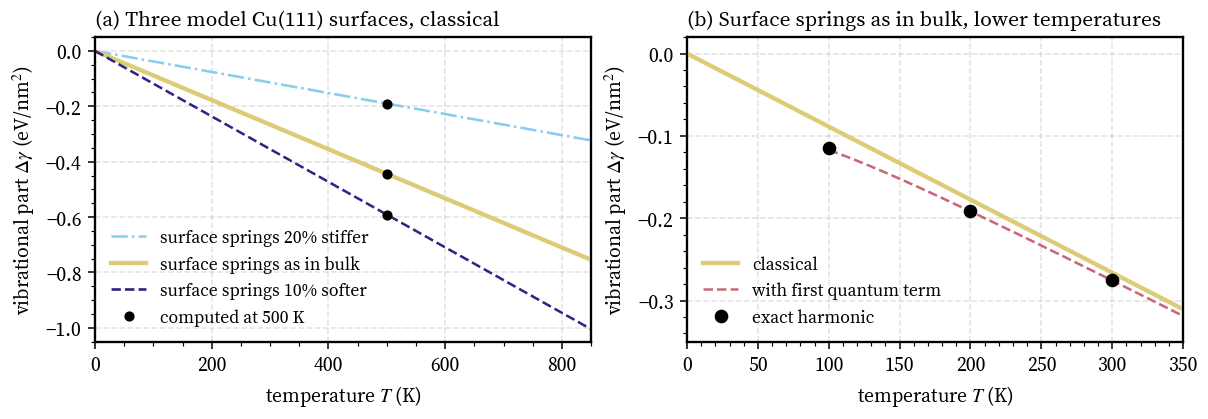

**Problem.** The data sheet describes a model Cu(111) surface: atoms joined by harmonic nearest-neighbour springs. Cutting the crystal removes springs, and vibrations then lower the surface free energy by the amount plotted. By what factor $r$ must all springs touching the outermost layer be stiffened for this vibrational part, $\Delta\gamma$, to vanish at 500 K?

**Step 1: choose the scale.** Classically, a mode of frequency $\omega$ contributes $k_BT\ln\omega$ to the free energy, apart from terms that cancel between surface and bulk. Since frequencies scale as the square root of spring strength, try

$$\Delta\gamma(r)\approx\Delta\gamma(1)+C\ln r .$$

This is an approximation, because most modes stretch both altered and unaltered springs.

**Step 2: test it.** In panel (a), measure the vertical steps between neighbouring black dots. From the middle dot up to the stiffer surface is about 0.25 eV/nm²; down to the softer one is about 0.15 eV/nm². Twice the percentage change doesn't give twice the step. Logarithms account for this:

$$\frac{0.25}{\ln 1.2}\approx1.4,\qquad \frac{0.15}{-\ln 0.9}\approx1.4 .$$

So $C\approx1.4$ eV/nm² serves on both sides.

**Step 3: extrapolate to zero.** Read how far the middle dot lies below zero and divide by $C$. The result is $\ln r\approx0.31$, so

$$r\approx e^{0.31}\approx1.4 .$$

The surviving springs must be nearly 40% stiffer. This lies well beyond the 20% tested, so the second digit is uncertain.

**Step 4: interpret.** Every line in panel (a) is straight and passes through the origin. Stiffening that cancels $\Delta\gamma$ at 500 K therefore cancels it at every temperature in the classical model.

The surface modes need not match the bulk modes one by one, however. A sum of logarithms is the logarithm of a product, so $\Delta\gamma=0$ requires only that the *product* of all frequencies be restored. Some modes can stay softer than in the bulk while others are stiffer.